# Landau–Zener passage through the S–T₊ crossing with charge admixture

Two electrons in a double dot are swept in detuning through the point where the lower singlet meets the polarised triplet $T_+$. For a detuning rate $r$, the probability of remaining in the singlet is

$$P_S=\exp\!\left[-\frac{2\pi d^2t^2}{\hbar r E_z^2}\right].$$

Here $d$ is the S–T₊ matrix element in the (1,1) charge configuration, $t$ the singlet tunnelling matrix element and $E_z$ the Zeeman energy. The (0,2) admixture of the singlet enters twice, in the coupling and in the relative slope of the levels, and its normalisation cancels between them.

## Premises and conventions

1. **States.** The model keeps three states: the (1,1) singlet $S_{11}$, the (0,2) singlet $S_{02}$ and the (1,1) triplet $T_+$. Couplings to all other spin, orbital and valley states are dropped.
2. **Energies.** The zero of energy is that of $S_{11}$ without tunnelling. The detuning $\varepsilon$ is the energy of $S_{11}$ minus that of $S_{02}$.
3. **Label of the triplet.** $T_+$ is the polarised triplet that the magnetic field lowers, with energy $-E_z$ and $E_z=g_e\mu_BB>0$. For $g_e>0$ this means that the spin axis $z$ points against the field.
4. **Matrix elements.** $t$ and $d$ are full off-diagonal elements, constant during one sweep. Phases of the basis states are chosen so that both are real and positive.
5. **Sweep.** $\varepsilon$ grows linearly in time at the rate $r>0$, from far below to far above the crossing, and the evolution is coherent.

In the basis $(S_{11},S_{02},T_+)$ the Hamiltonian is

$$H=\begin{pmatrix}0&t&d\\ t&-\varepsilon&0\\ d&0&-E_z\end{pmatrix}.$$

**Why $S_{02}$ has no direct coupling to $T_+$.** Let $d$ come from nuclear hyperfine fields $\mathbf h_L,\mathbf h_R$, written as energies, which act on the dimensionless spins in the two dots. In (1,1) their Hamiltonian is

$$\mathbf h_L\!\cdot\!\mathbf S_L+\mathbf h_R\!\cdot\!\mathbf S_R=\tfrac12(\mathbf h_L+\mathbf h_R)\!\cdot\!(\mathbf S_L+\mathbf S_R)+\tfrac12\boldsymbol\delta\!\cdot\!(\mathbf S_L-\mathbf S_R),\qquad \boldsymbol\delta=\mathbf h_L-\mathbf h_R .$$

The total spin annihilates a singlet, so the first term does not contribute to the coupling. With $S_{11}=(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ and $T_+=\uparrow\uparrow$, the second gives

$$\langle T_+|H_{\rm hf}|S_{11}\rangle=-\frac{\delta_x-i\delta_y}{2\sqrt2},\qquad d=\frac{\sqrt{\delta_x^2+\delta_y^2}}{2\sqrt2}.$$

In $S_{02}$ both electrons occupy the same orbital and feel the same field. That field acts through the total spin and gives zero.

## Step 1: the lower singlet

For $d=0$ the singlet block has the lower eigenvalue $-J$, where

$$J(\varepsilon)=\frac{\varepsilon}{2}+\sqrt{\frac{\varepsilon^2}{4}+t^2},\qquad J(J-\varepsilon)=t^2 .$$

The second relation is the characteristic equation. Write the eigenvector as $c_{11}S_{11}+c_{02}S_{02}$. The first row of the eigenvalue equation is $tc_{02}=-Jc_{11}$, so normalisation gives

$$c_{11}^2=\frac{t^2}{t^2+J^2},\qquad c_{02}^2=\frac{J^2}{t^2+J^2}.$$

## Step 2: position and slope of the crossing

The lower singlet meets $T_+$ where $-J=-E_z$. Putting $J=E_z$ into the characteristic equation gives

$$\varepsilon_*=E_z-\frac{t^2}{E_z}.$$

Differentiating $J^2-\varepsilon J=t^2$ gives $(2J-\varepsilon)J'=J$. Since $2J-\varepsilon=J+t^2/J$,

$$\frac{dJ}{d\varepsilon}=\frac{J^2}{J^2+t^2}=c_{02}^2 .$$

The slope is thus the (0,2) weight, as the Hellmann–Feynman theorem also requires, because $\varepsilon$ enters $H$ through the energy of $S_{02}$.

## Step 3: the local two-level problem

Let the system follow the lower singlet, and freeze the coupling and the slope at their values at $\varepsilon_*$. Step 5 removes both assumptions. The coupling to $T_+$ acts through the (1,1) component:

$$g=d\,|c_{11}|=\frac{d\,t}{\sqrt{t^2+E_z^2}} .$$

Count time $\tau$ from the crossing. The singlet energy relative to $T_+$ is $E_z-J=-v\tau$, with

$$v=r\,\frac{E_z^2}{t^2+E_z^2}.$$

After removal of the common phase due to the $T_+$ energy, the singlet amplitude $a$ and the triplet amplitude $b$ obey

$$i\hbar\dot a=-v\tau a+gb,\qquad i\hbar\dot b=ga .$$

The sign of $c_{11}$ has been absorbed in $b$. The eigenvector is real and normalised, so its motion adds no diagonal term.

## Step 4: solution of the two-level problem

Write both amplitudes as contour integrals over an energy $x$:

$$a=\int_C A(x)e^{-ix\tau/\hbar}dx,\qquad b=\int_C \frac{g}{x}A(x)e^{-ix\tau/\hbar}dx .$$

The equation for $b$ is then satisfied. In the equation for $a$, the factor $\tau$ becomes $i\hbar\,d/dx$ acting on the exponential. Integration by parts, with an integrand that vanishes at the ends of $C$, gives

$$i\hbar vA'=\left(x-\frac{g^2}{x}\right)A,\qquad A=e^{-ix^2/(2\hbar v)}\,x^{i\nu},\qquad \nu=\frac{g^2}{\hbar v}.$$

Place the branch cut along the negative imaginary axis, so that $-\pi/2<\arg x<3\pi/2$. Let $C$ run from infinity at angle $3\pi/4$, above the origin, to infinity at angle $-\pi/4$. At both ends the Gaussian factor decays. Completing the square,

$$-\frac{ix^2}{2\hbar v}-\frac{ix\tau}{\hbar}=-\frac{i(x-x_s)^2}{2\hbar v}+\frac{ix_s^2}{2\hbar v},\qquad x_s=-v\tau ,$$

shows a saddle at $x_s$. The straight line through it at angle $-\pi/4$ is the path of steepest descent, on which the Gaussian integral has modulus $\sqrt{2\pi\hbar v}$.

**Before the crossing, $\tau\to-\infty$.** The saddle lies at large positive $x$, and the line passes above the origin. $C$ can be moved onto it without crossing the cut. There $|x_s^{i\nu}|=1$, so $|a|^2\to2\pi\hbar v$, while the extra factor $g/x_s$ makes $b\to0$. This is the required initial condition: all probability is in the singlet.

**After the crossing, $\tau\to+\infty$.** The saddle lies at large negative $x$, where $\arg x_s=\pi$ and $|x_s^{i\nu}|=e^{-\pi\nu}$. The line now passes below the origin, so $C$ becomes the line plus a loop around the cut. On the loop the exponential restricts $x$ to the order of $\hbar/\tau$, and the loop's contribution to $a$ vanishes as $1/\tau$. Hence

$$\frac{|a(+\infty)|^2}{|a(-\infty)|^2}=e^{-2\pi\nu}.$$

**Check by the triplet amplitude.** For $b$ the loop integral stays finite. Hankel's integral for the gamma function gives

$$\frac{|b(+\infty)|^2}{2\pi\hbar v}=\frac{2\pi\nu e^{-\pi\nu}}{|\Gamma(1-i\nu)|^2}=2e^{-\pi\nu}\sinh\pi\nu=1-e^{-2\pi\nu},$$

where $|\Gamma(1-i\nu)|^2=\pi\nu/\sinh\pi\nu$ was used. The two probabilities add up to one.

Now insert $g$ and $v$ from Step 3:

$$2\pi\nu=\frac{2\pi}{\hbar}\,\frac{d^2t^2}{t^2+E_z^2}\,\frac{t^2+E_z^2}{rE_z^2}=\frac{2\pi d^2t^2}{\hbar rE_z^2}.$$

The common denominator cancels, and the stated $P_S$ follows.

## Step 5: the same result without a local expansion

In the three-state Hamiltonian, $S_{02}$ has an energy linear in time, while the block of $S_{11}$ and $T_+$ is constant. Diagonalise that block:

$$|+\rangle=\cos\theta\,S_{11}+\sin\theta\,T_+,\qquad |-\rangle=-\sin\theta\,S_{11}+\cos\theta\,T_+,\qquad \tan2\theta=\frac{2d}{E_z},$$

with $0<\theta<\pi/4$. The state $S_{02}$ couples to these two with strengths $t\cos\theta$ and $-t\sin\theta$.

This is the situation of the Demkov–Osherov theorem: one level moves linearly from $\tau=-\infty$ to $+\infty$ through levels of constant, distinct energies, which couple to it by constants and not to one another. The theorem states that the transition probabilities are products of the Landau–Zener factors at the successive crossings. These factors are

$$p_+=e^{-2\pi t^2\cos^2\theta/(\hbar r)},\qquad p_-=e^{-2\pi t^2\sin^2\theta/(\hbar r)} .$$

Start in $|+\rangle$, which tends to $S_{11}$ for $d\ll E_z$. The falling level $S_{02}$ meets $|+\rangle$ first and $|-\rangle$ second, so the final probabilities are:

| Final state | Meaning for $d\ll E_z$ | Probability |
|---|---|---|
| $\lvert+\rangle$ | upper singlet | $p_+$ |
| $S_{02}$ | lower singlet | $(1-p_+)\,p_-$ |
| $\lvert-\rangle$ | triplet $T_+$ | $(1-p_+)(1-p_-)$ |

Given that the system has not gone to the upper singlet, it remains in the lower singlet with probability $p_-$. The mixing angle obeys

$$\sin^2\theta=\frac12\left(1-\frac{E_z}{\sqrt{E_z^2+4d^2}}\right)=\frac{d^2}{E_z^2}+O\!\left(\frac{d^4}{E_z^4}\right),$$

so $p_-$ becomes $P_S$ at leading order in $d/E_z$. The curvature of $J(\varepsilon)$ and the change of admixture during the passage leave this leading exponent unchanged. The conditions are therefore $d\ll E_z$ and $\hbar r\ll2\pi t^2$, the latter making $p_+$ small.

## Consequences

- **Uncorrected estimate.** Using the bare coupling $d$ and a relative slope of one gives the exponent $2\pi d^2/(\hbar r)$. The correct exponent is $t^2/E_z^2$ times this: larger for $E_z<t$, smaller for $E_z>t$, and equal at $E_z=t$.
- **Field dependence.** At fixed $d$, $t$ and $r$, doubling the field divides the exponent by four and raises the probability of remaining singlet.
- **Sweep direction.** $H$ is real and symmetric, so the propagator of the reversed sweep is the transpose of the forward one. The survival probability is the same, with $r$ read as the magnitude of the rate.

## Illustration: natural-silicon MOS double dot

Take a model double dot of this kind at a field of 30 mT. The assumed parameters are $g_e=$ 2, $t=$ 5 µeV and $d=$ 2 neV. By the hyperfine relation above, this $d$ corresponds to a transverse field difference of 5.66 neV between the dots. The chosen sweep rate is 0.1 eV/s.

| Quantity | Value |
|---|---|
| Zeeman energy $E_z$ | 3.47 µeV |
| Crossing detuning $\varepsilon_*$ | −3.73 µeV |
| (1,1) weight $c_{11}^2$ at the crossing | 0.675 |
| Slope $dJ/d\varepsilon$ at the crossing | 0.325 |
| Coupling $g$ | 1.64 neV |
| Exponent $2\pi\nu$ | 0.791 |
| Probability of remaining singlet $P_S$ | 0.453 |

The uncorrected estimate would give a probability of 0.683 instead. The exponent in $p_+$ has the magnitude 2.39 × 10⁶, so loss to the upper singlet does not affect the printed figures.

The probability of remaining singlet is plotted against the magnetic field, with $g_e=$ 2, $t=$ 5 µeV, $d=$ 2 neV and $r=$ 0.1 eV/s held fixed. With the charge admixture included it rises with the field, whereas the uncorrected estimate stays constant. The two agree at $E_z=t$, which here means a field of 0.0432 T; below it the uncorrected estimate is too high, and above it too low.

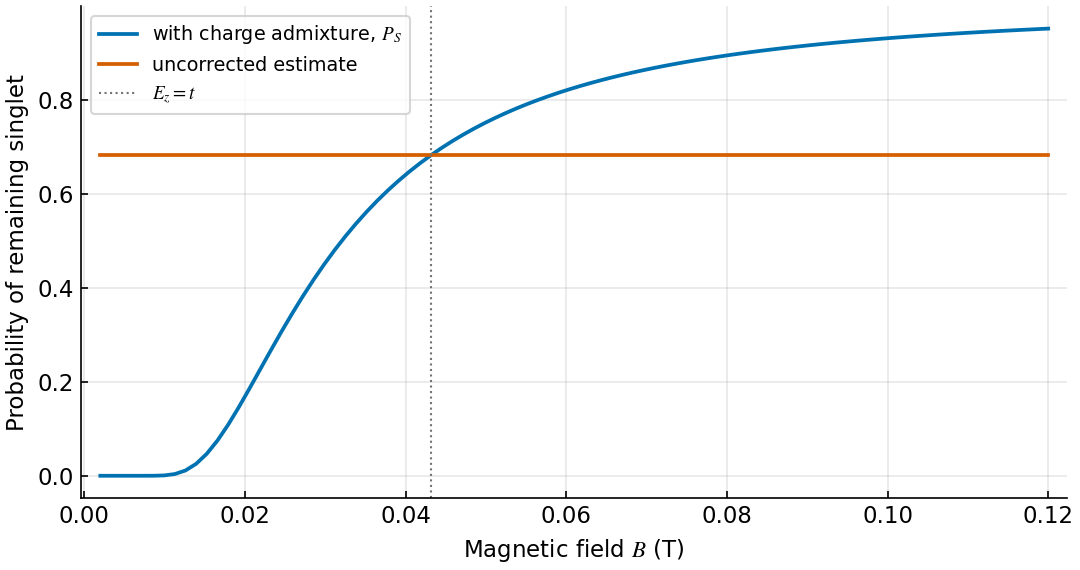

Setting $P_S=1/2$ gives the rate for an equal division between singlet and triplet:

$$r_{1/2}=\frac{2\pi d^2t^2}{\hbar E_z^2\ln2}.$$

For this model device it is 0.114 eV/s. Slower sweeps transfer more than half of the probability to $T_+$, and faster sweeps leave more than half in the singlet.